Pole counting and the finite rotation groups

Statement

Let G be a finite group of N rotations of three-dimensional Euclidean space about a common origin. A pole of G is a point of the unit sphere that is fixed by some element other than the identity. The poles fall into k orbits under G. Let nᵢ be the order of the stabiliser of a pole in the i-th orbit, that is, the number of elements of G that fix this pole. Then

2(1 − 1/N) = Σᵢ (1 − 1/nᵢ),  i = 1, …, k.  (1)

Apart from the trivial group C₁, which has no poles, G is one of the following groups.

Group | Stabiliser orders | Order N | Poles in each orbit
Cyclic Cₙ, n ≥ 2 | (n, n) | n | 1, 1
Dihedral Dₙ, n ≥ 2 | (2, 2, n) | 2n | n, n, 2
Tetrahedral T | (2, 3, 3) | 12 | 6, 4, 4
Octahedral O | (2, 3, 4) | 24 | 12, 8, 6
Icosahedral I | (2, 3, 5) | 60 | 30, 20, 12

Eleven finite rotation groups map a three-dimensional lattice onto itself. In Schoenflies notation, with the Hermann–Mauguin symbol in brackets, they are

C₁ (1), C₂ (2), C₃ (3), C₄ (4), C₆ (6), D₂ (222), D₃ (32), D₄ (422), D₆ (622), T (23), O (432).

Premises and conventions

A rotation is a real orthogonal 3 × 3 matrix of determinant +1 acting on column vectors, so reflections, the inversion and rotoinversions are excluded. By Euler's rotation theorem, each rotation other than the identity turns space through an angle φ about a single axis. It therefore fixes two antipodal points of the unit sphere and no others. Its eigenvalues are 1 and exp(±iφ), and its trace is 1 + 2 cos φ.

Groups that differ merely by their orientation in space count as the same group. A lattice is the set of all integer combinations of three linearly independent vectors.

Step 1. Stabilisers and orbits

The stabiliser of a pole p consists of rotations about the axis through p. Let φ₀ be the smallest positive angle among them. Every other angle, and the full turn 2π, is a multiple of φ₀, since otherwise division with remainder would give an element with a smaller positive angle. The stabiliser is thus cyclic, generated by the rotation through 2π/n for some n ≥ 2. The antipode −p has the same stabiliser. Points off the axis are moved in cycles of length n, each a regular n-gon when n ≥ 3.

If g fixes p and h is any element of G, then hgh⁻¹ fixes hp. Hence G permutes the poles, and the poles of one orbit have stabilisers of equal order. Two elements h and h′ send p to the same point if and only if h⁻¹h′ fixes p. Each point of the i-th orbit is therefore reached by nᵢ elements, and the orbit contains N/nᵢ poles.

Step 2. The double count

Count the pairs (g, p) in which g is an element other than the identity and p is a pole fixed by g. There are N − 1 such elements with two poles each, which gives 2(N − 1) pairs. Alternatively, each of the N/nᵢ poles of the i-th orbit is fixed by nᵢ − 1 such elements. The two counts agree:

2(N − 1) = Σᵢ (N/nᵢ)(nᵢ − 1).  (2)

Division by N gives (1). For N = 1 the sum is empty and both sides vanish.

Step 3. The integer solutions

Let N ≥ 2. The left side of (1) is at least 1 and less than 2. Each term on the right is at least 1/2 and less than 1. One term is then too small and four or more terms are too large, so k = 2 or k = 3.

For k = 2, equation (1) becomes N/n₁ + N/n₂ = 2. Both terms are orbit sizes and hence positive integers, so both equal 1 and n₁ = n₂ = N.

For k = 3, equation (1) becomes

1/n₁ + 1/n₂ + 1/n₃ = 1 + 2/N > 1.  (3)

Order the orbits so that n₁ ≤ n₂ ≤ n₃. If n₁ ≥ 3, the sum is at most 1, so n₁ = 2. If n₂ ≥ 4, the sum is at most 1/2 + 1/4 + 1/4 = 1, so n₂ is 2 or 3.

With n₂ = 2, equation (3) gives N = 2n₃ for any n₃ ≥ 2. With n₂ = 3, it gives 1/n₃ = 1/6 + 2/N, or

N = 12n₃/(6 − n₃).  (4)

A finite positive N requires n₃ = 3, 4 or 5, for which N = 12, 24 or 60. These are the rows of the table, and the orbit sizes follow as N/nᵢ.

The branch n₂ = 3 rises much faster than the branch n₂ = 2, as the plot of N against n₃ shows, with n₁ = 2 and n₃ treated as continuous. The lower curve, N = 2n₃, stays finite and gives a dihedral group at every integer n₃ ≥ 2. The upper curve, equation (4), diverges as n₃ approaches 6, so for n₃ ≥ n₂ it leaves only the three marked solutions T, O and I, with N = 12, 24 and 60.

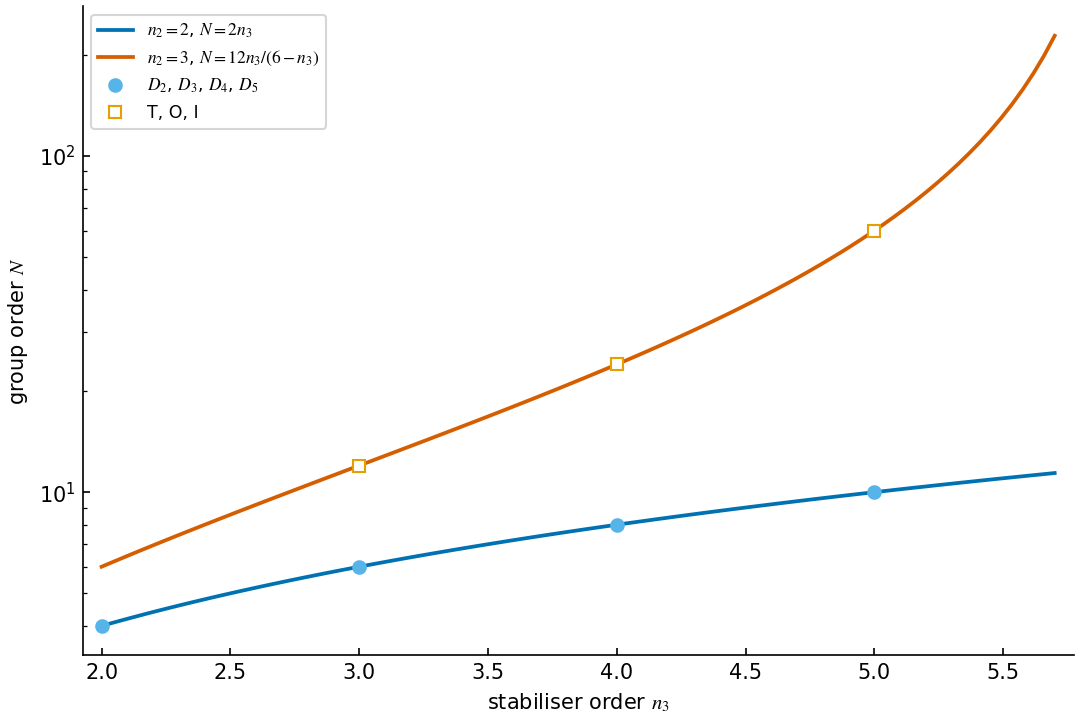

Step 4. One group for each solution

Case (n, n). There are two poles and hence one axis. By Step 1, G is the cyclic group Cₙ of rotations through multiples of 2π/n.

Case (2, 2, n). For n ≥ 3, the two poles with stabiliser order n are a pair ±p, and the n elements outside their stabiliser send p to −p. For n = 2, the group consists of the identity and three half-turns a, b and ab. Since ab = (ab)⁻¹ = ba, the half-turns b and ab map the axis of a onto itself. They differ from a, so they reverse that axis, and the same description holds.

A rotation that sends p to −p has the eigenvalue −1 and is a half-turn about an axis perpendicular to p. Following it by a rotation through φ about p gives the half-turn whose axis is turned by φ/2. The n transverse axes are thus spaced by π/n, which fixes the arrangement. These 2n rotations do form a group, Dₙ, because conjugation by a transverse half-turn changes each rotation about p into its inverse.

Case (2, 3, 3). Take a pole p in an orbit of four. The threefold rotation about p permutes the other three poles in cycles of length 1 or 3 and can fix at most one of them, namely −p. They therefore form one cycle and are equidistant from p. This holds for each of the four poles, so all six distances are equal and the orbit is a regular tetrahedron.

Case (2, 3, 4). The six poles with stabiliser order 4 form one orbit, which contains the antipode of each of its points. Besides ±p it consists of a square in a plane perpendicular to p. The square contains its own antipodes, so it lies on the equator, and the orbit is a regular octahedron.

Case (2, 3, 5). The twelve poles with stabiliser order 5 likewise consist of ±p and two regular pentagons. Antipodal points differ in azimuth by π, which is no multiple of 2π/5, so each pentagon holds the antipodes of the other. The pentagons lie at polar angles θ and π − θ, with 0 < θ ≤ π/2, and are staggered by π/5. All poles of the orbit are equivalent, so the angle between any two of them is θ, π − θ or π. The angle γ between adjacent vertices of one pentagon satisfies

cos γ = cos²θ + sin²θ cos(2π/5) > 0.

Thus γ is acute and must equal θ. Subtracting cos²θ and dividing by 1 − cos θ gives cos θ = (1 + cos θ) cos(2π/5). With cos(2π/5) = (√5 − 1)/4, this yields cos θ = 1/√5. Neighbouring vertices of different pentagons enclose the same angle, because −cos²θ + sin²θ cos(π/5) = 1/√5. The poles thus span twenty equilateral triangles, five at each vertex, and form a regular icosahedron.

In the last three cases G maps a regular solid onto itself. A rotation of such a solid is determined by the images of one vertex and of one edge leaving it, and by regularity every choice occurs. The three solids therefore have 4 × 3 = 12, 6 × 4 = 24 and 12 × 5 = 60 rotations. These numbers equal N, so G is the whole rotation group T, O or I. Conversely, each of these groups has several axes of order at least 3 and is neither cyclic nor dihedral, so all three solutions are realised.

Step 5. The crystallographic restriction

Suppose that G maps a lattice onto itself. Each element sends the basis vectors to integer combinations of them, so its matrix in the lattice basis has integer entries. The trace does not depend on the basis. For the generator of a stabiliser of order n ≥ 2 it follows that

1 + 2 cos(2π/n) is an integer.  (5)

Since 0 < 2π/n ≤ π, the possible values of 2 cos(2π/n) are −2, −1, 0 and 1, which give n = 2, 3, 4 and 6. This excludes I, which has fivefold axes, and every Cₙ and Dₙ with n = 5 or n > 6. Five cyclic groups (C₁ included), four dihedral groups, T and O remain, eleven in all.

Each of the eleven preserves a lattice. With its fourfold axes along x, y and z, the group O consists of the signed permutation matrices of determinant +1, which preserve the simple cubic lattice. So do its subgroups T, D₄, D₂, C₄, C₂ and C₁.

For the others, take a hexagonal basis with a₁ and a₂ of equal length at the angle 2π/3 and a₃ perpendicular to both. The sixfold rotation about a₃ sends (a₁, a₂, a₃) to (a₁ + a₂, −a₁, a₃), and the half-turn about a₁ sends it to (a₁, −a₁ − a₂, −a₃). These two rotations generate D₆, so D₆ and its subgroups D₃, C₆ and C₃ preserve this lattice. This completes the proof.

Illustration: the rotation group of CH₄

Take a model of CH₄ with an assumed regular tetrahedral geometry. The carbon atom is at the origin, and the hydrogen atoms lie at equal distances along (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1).

Let P be the rotation (x, y, z) → (z, x, y), and let S be any of the four diagonal matrices with entries ±1 and determinant +1. The products S, SP and SP² permute the four bonds and make up the group T, with N = 12. Besides the identity, three of them have trace −1 and are half-turns, and eight have trace 0 and are rotations through ±2π/3.

The poles form three orbits.

The six directions ±x, ±y, ±z bisect the H–C–H angles. They form one orbit, because P cycles the axes and the half-turns reverse them. Hence n₁ = 12/6 = 2.

The four bond directions form a second orbit, with n₂ = 12/4 = 3.

The four directions opposite to the bonds form a third orbit, with n₃ = 3. It is distinct from the second because two bonds enclose arccos(−1/3) = 109.47°, so that no bond is opposite to another.

There are 14 poles in all. Counted by rotations, the number of pairs in (2) is 2(N − 1) = 22. Counted by poles, it is 6 × 1 + 4 × 2 + 4 × 2 = 22. The two sides of (1) are

2(1 − 1/12) = 1.833  and  1/2 + 2/3 + 2/3 = 1.833,

both equal to 11/6. The stabiliser orders 2 and 3 satisfy (5), and all twelve matrices have integer entries. The rotation group of the model is therefore the crystallographic group 23.